# Bending length of a stiff pad on a soft subpad

## Result

A thin top pad of flexural rigidity $D$ rests on a subpad of stiffness $k$ and touches a wavy wafer surface everywhere. A surface wave of wavelength $\lambda$ and wavenumber $q=2\pi/\lambda$ then decays exponentially, with amplitude $a(t)=a(0)\,e^{-\Gamma t}$ and rate

$$\Gamma(q)=K_pV\,(k+Dq^4).$$

The two terms in the bracket are equal at $q=1/\ell$, where

$$\ell=\left(\frac{D}{k}\right)^{1/4},\qquad \lambda_b=2\pi\ell .$$

Here $\ell$ is the bending length and $\lambda_b$ the crossover wavelength. For $\lambda<\lambda_b$ bending of the top pad supplies more than half of the decay rate; for $\lambda>\lambda_b$ compression of the subpad does. In the limit $\lambda/\lambda_b\to0$ the decay time $\tau=1/\Gamma$ becomes

$$\tau\to\frac{\lambda^4}{(2\pi)^4K_pVD}.$$

Full contact of a single wave requires

$$a\le a_c(q)=\frac{p_0}{k+Dq^4},$$

where $p_0$ is the mean pressure. Since $a$ decreases, a wave that meets this condition at the start meets it throughout the polish.

## Symbols and conventions

- The coordinate $x$ runs along the wafer, and the surface varies along $x$ alone. Heights are positive from the wafer towards the pad, so a crest of the wafer protrudes into the pad.
- The surface is $S(x,t)=\bar S(t)+z(x,t)$, where $z$ has zero mean over a period. For one wave $z=a\cos qx$, so $a$ is half the height from trough to crest.
- The top pad has thickness $h$, Young's modulus $E$ and Poisson's ratio $\nu$. Its rigidity is $D=Eh^3/[12(1-\nu^2)]$, with the unit N m.
- The subpad stiffness $k$ is pressure per unit compression, with the unit Pa/m. The subpad acts as a bed of independent linear springs on a rigid, flat platen.
- Removal follows Preston's law: the surface recedes at the rate $K_pVp$, where $p$ is the local pressure and $V$ the relative speed. Both $K_p$ and $V$ are uniform over the wave.
- The carrier follows the receding surface so that the mean pressure stays at $p_0$.

## Consequences

**Decay time at any wavelength.** Since $Dq^4/k=(\lambda_b/\lambda)^4$,

$$\tau(\lambda)=\frac{1}{K_pVk}\,\frac{1}{1+(\lambda_b/\lambda)^4}.$$

At $\lambda=\lambda_b$ the decay time is half of its long-wave limit $1/(K_pVk)$.

**Local exponent.** Differentiation gives

$$\frac{d\ln\tau}{d\ln\lambda}=\frac{4}{1+(\lambda/\lambda_b)^4}.$$

The exponent tends to 4 for short waves, equals 2 at the crossover and tends to 0 for long waves. The fourth-power formula for $\tau$ exceeds the full expression by the fraction $(\lambda/\lambda_b)^4$, which is $1/16$ at half the crossover wavelength.

**Cost in film thickness.** During one decay time the mean surface recedes by

$$K_pVp_0\tau=\frac{p_0}{k+Dq^4}=a_c(q).$$

The film thickness spent on reducing a wave by a factor $e$ therefore equals the largest amplitude that permits full contact. Reduction by a factor $r$ costs $a_c\ln r$. Neither $K_p$ nor $V$ enters this cost: at fixed $p_0$ they set the duration of the polish, while the pad sets the film thickness spent.

**Choice of pad.** Because $D\propto h^3$, the bending length scales as $h^{3/4}$ at fixed $E$, $\nu$ and $k$. Dividing $k$ by 16 at fixed $D$ doubles $\ell$. It also divides the long-wave decay rate by 16, while the short-wave limit, which contains $D$ but not $k$, stays unchanged.

## A model fixed-abrasive web on foam

The model web has an assumed modulus of 2 GPa, an assumed Poisson's ratio of 0.35 and an assumed thickness of 0.2 mm. The foam has an assumed stiffness of 100 kPa/mm, and the assumed Preston coefficient is 10⁻¹³ Pa⁻¹. The mean pressure is 20 kPa and the relative speed 1 m/s. All results in this section belong to this model.

The rigidity is 0.00152 N m, the bending length 1.97 mm and the crossover wavelength 12.4 mm. The mean surface recedes at 2 nm/s.

| Wavelength (mm) | $\lambda/\lambda_b$ | Local exponent | Decay time (s) | $a_c$, also film cost per factor $e$ (µm) |
|---|---|---|---|---|
| 3 | 0.242 | 3.99 | 341 | 0.682 |
| 6 | 0.484 | 3.79 | 5190 | 10.4 |
| 12 | 0.967 | 2.13 | 4.67 × 10⁴ | 93.4 |
| 24 | 1.93 | 0.266 | 9.33 × 10⁴ | 187 |

**Two waves at once.** Let the surface carry waves of 3 mm and 12 mm, each with an initial amplitude of 300 nm. The pressure is nowhere lower than $p_0$ minus the sum of the two pressure amplitudes. Contact is therefore full if the sum of the ratios $a/a_c$ does not exceed 1. Here the sum is 0.443, so the condition holds.

After 600 s the amplitude of the shorter wave is 51.6 nm and that of the longer wave 296 nm. The mean surface has receded by 1200 nm. The same polish thus flattens the short wave more than the long one.

The decay time $\tau$ is plotted against wavelength for the model web of thickness 0.2 mm, modulus 2 GPa and Poisson's ratio 0.35, on foam of stiffness 100 kPa/mm, with $K_p=$ 10⁻¹³ Pa⁻¹ and $V=$ 1 m/s. The full expression follows the fourth-power law for short waves and levels off at the long-wave limit of 1.00 × 10⁵ s. The two limits cross at $\lambda_b=$ 12.4 mm, where the full decay time is half of either.

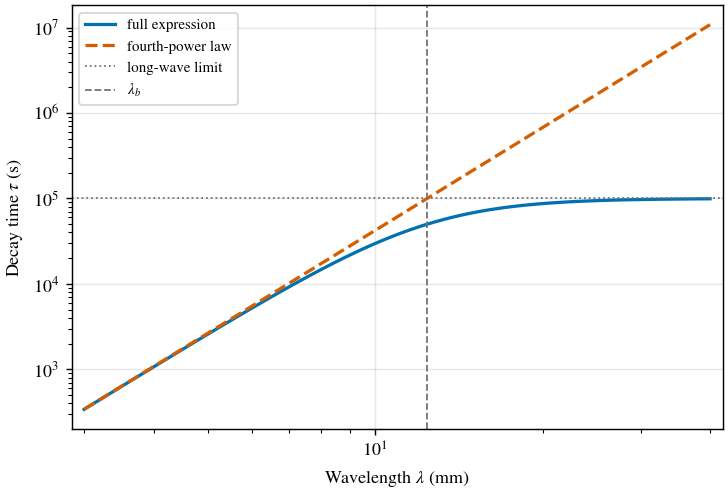

**Thickness for a chosen crossover.** To place $\lambda_b$ at 20 mm on the same foam, the rigidity must be $D=k(\lambda_b/2\pi)^4$. The thickness follows as

$$h=\left[\frac{12(1-\nu^2)\,k}{E}\left(\frac{\lambda_b}{2\pi}\right)^4\right]^{1/3},$$

which gives 0.378 mm.

## First derivation: balance of forces and moments

**Moment and curvature.** Let $w(x)$ be the displacement of the top pad away from the wafer, measured from its uniformly pressed position. In a thin plate, lines normal to the midplane stay straight and normal to it. A layer at distance $y$ from the midplane, with $y$ positive away from the wafer, then has the strain $-y\,w''$, where primes denote derivatives with respect to $x$. The waves do not vary along the second in-plane direction, so strain in that direction is zero and the layer's stress is

$$\sigma=-\frac{E}{1-\nu^2}\,y\,w''.$$

Draw $x$ to the right and the displacement upwards. Let $M$ be the anticlockwise moment, per unit width, that the material right of a cut exerts on the material left of it. Then

$$M=-\int_{-h/2}^{h/2}\sigma y\,dy=\frac{E\,w''}{1-\nu^2}\int_{-h/2}^{h/2}y^2\,dy=D\,w''.$$

**Equilibrium of an element.** Let $Q$ be the upward force per unit width that the right part exerts on the left part, and $f$ the net upward load per unit area. For an element of length $dx$, the balance of forces gives $Q'+f=0$. The balance of moments gives $M'+Q=0$, because the moment of the distributed load is of second order in $dx$. Elimination of $Q$ gives $M''=f$, hence

$$D\,w''''=f.$$

**Loads.** The wafer pushes the pad upwards with pressure $p$. The foam, compressed by $s_0+w$, pushes back with $k(s_0+w)$. Therefore

$$D\,w''''=p-k(s_0+w).$$

**Full contact.** The abrasive layer keeps its thickness, so the web follows the wafer surface and $w=z$. This gives

$$p=ks_0+kz+D\,z''''.$$

Over one period the means of $z$ and $z''''$ vanish, so $p_0=ks_0$. For $z=a\cos qx$, four derivatives restore the cosine with the factor $q^4$:

$$p=p_0+(k+Dq^4)\,a\cos qx.$$

Crests carry more pressure than troughs. The lowest pressure, $p_0-(k+Dq^4)a$, is non-negative when $a\le a_c$. This is the contact condition stated above.

**Removal.** Preston's law reads $\partial S/\partial t=-K_pVp$. Its mean is $d\bar S/dt=-K_pVp_0$. Subtraction leaves

$$\frac{\partial z}{\partial t}=-K_pV\left(kz+D\frac{\partial^4z}{\partial x^4}\right).$$

With $z=a(t)\cos qx$ this becomes

$$\frac{da}{dt}=-K_pV(k+Dq^4)\,a,$$

whose solution is the exponential decay with rate $\Gamma(q)$. The equation for $z$ is linear with constant coefficients, so the waves of a composite profile decay independently.

**Crossover.** Setting $Dq^4=k$ gives $q=(k/D)^{1/4}=1/\ell$ and $\lambda_b=2\pi(D/k)^{1/4}$. As $\lambda/\lambda_b\to0$, the ratio $k/(Dq^4)=(\lambda/\lambda_b)^4$ tends to zero. Then $\Gamma\to K_pVDq^4$, which yields the fourth-power law for $\tau$. $\square$

## Second derivation: stored energy and virtual work

This route obtains the pressure from the energy of the deformed pad, without a plate equation or a balance of cut forces.

**Energy of the pad.** With the same layer strain $-y\,w''$, the elastic energy of the top pad per unit area is

$$\frac12\int_{-h/2}^{h/2}\frac{E}{1-\nu^2}\,(y\,w'')^2\,dy=\frac D2\,(w'')^2.$$

The foam stores $\tfrac12k(s_0+w)^2$ per unit area.

**Energy of a general profile.** Let the surface have period $L$ and write, with $q_n=2\pi n/L$,

$$z=\sum_{n\ge1}\left(a_n\cos q_nx+b_n\sin q_nx\right).$$

In full contact $w=z$. Angle brackets denote the mean over one period. The mean of each squared sine or cosine is $1/2$, the mean of each product of two different waves is zero, and the term linear in $z$ has zero mean. The mean energy per unit area is therefore

$$u=\frac{ks_0^2}{2}+\frac14\sum_{n\ge1}(k+Dq_n^4)(a_n^2+b_n^2).$$

The factor $q_n^4$ arises here as the square of the curvature factor $q_n^2$.

**Pressure component from virtual work.** Hold $s_0$ and the platen fixed and change one amplitude by $\delta a_n$. The pad surface moves by $\delta a_n\cos q_nx$, and the wafer pressure does the work $\langle p\cos q_nx\rangle\,\delta a_n$ per unit area. In equilibrium this work equals the change of stored energy:

$$\langle p\cos q_nx\rangle=\frac{\partial u}{\partial a_n}=\frac12(k+Dq_n^4)\,a_n.$$

**Removal of one component.** The amplitude is $a_n=2\langle S\cos q_nx\rangle$, since the mean height $\bar S$ does not contribute. Preston's law then gives

$$\frac{da_n}{dt}=-2K_pV\langle p\cos q_nx\rangle=-2K_pV\frac{\partial u}{\partial a_n}=-K_pV(k+Dq_n^4)\,a_n.$$

The same steps with the sine give the same equation for $b_n$. Each wave decays at the rate $\Gamma(q_n)$.

**Crossover from the energies.** In a wave of amplitude $a$, bending stores $Dq^4a^2/4$ and the added compression of the foam stores $ka^2/4$ per unit area. The two are equal at $q^4=k/D$, so $\lambda_b=2\pi(D/k)^{1/4}$. For shorter waves bending holds the larger share. As this share tends to 1, $\Gamma\to K_pVDq^4$ and $\tau\to\lambda^4/[(2\pi)^4K_pVD]$. $\square$

## What each route assumes

**Both routes** use these premises:

1. Preston's law holds with uniform $K_p$ and $V$, so one film material is exposed over the whole wave.
2. Contact is full, and the abrasive layer transmits pressure without changing its thickness. Pressure is averaged over the texture of that layer.
3. The top pad is a thin, uniform, linearly elastic plate with small slopes, $qa\ll1$, and small thickness compared with the wavelength, $qh\ll1$. Transverse shear strain and in-plane tension are set to zero. In the model table the largest value of $qh$ is 0.419.
4. The foam responds at each point to the local compression alone, with constant $k$.
5. The pad responds at once as it slides over the wave; inertia and delayed elastic response are set to zero.

**The force route** further assumes that equilibrium may be written for each element of the plate, with a profile smooth enough for four derivatives. It needs the moment and the foam pressure as functions of the present shape, but no energy function. It yields the pressure at each point and hence the contact condition.

**The energy route** further assumes that deformation is reversible, so that the work of the wafer pressure equals the change of a stored energy. It needs a periodic profile with finite bending energy, and virtual changes that keep the contact closed. The energy contains two derivatives of the profile instead of four. It yields the pressure component of each wave, which is the part of the pressure that changes that wave's amplitude.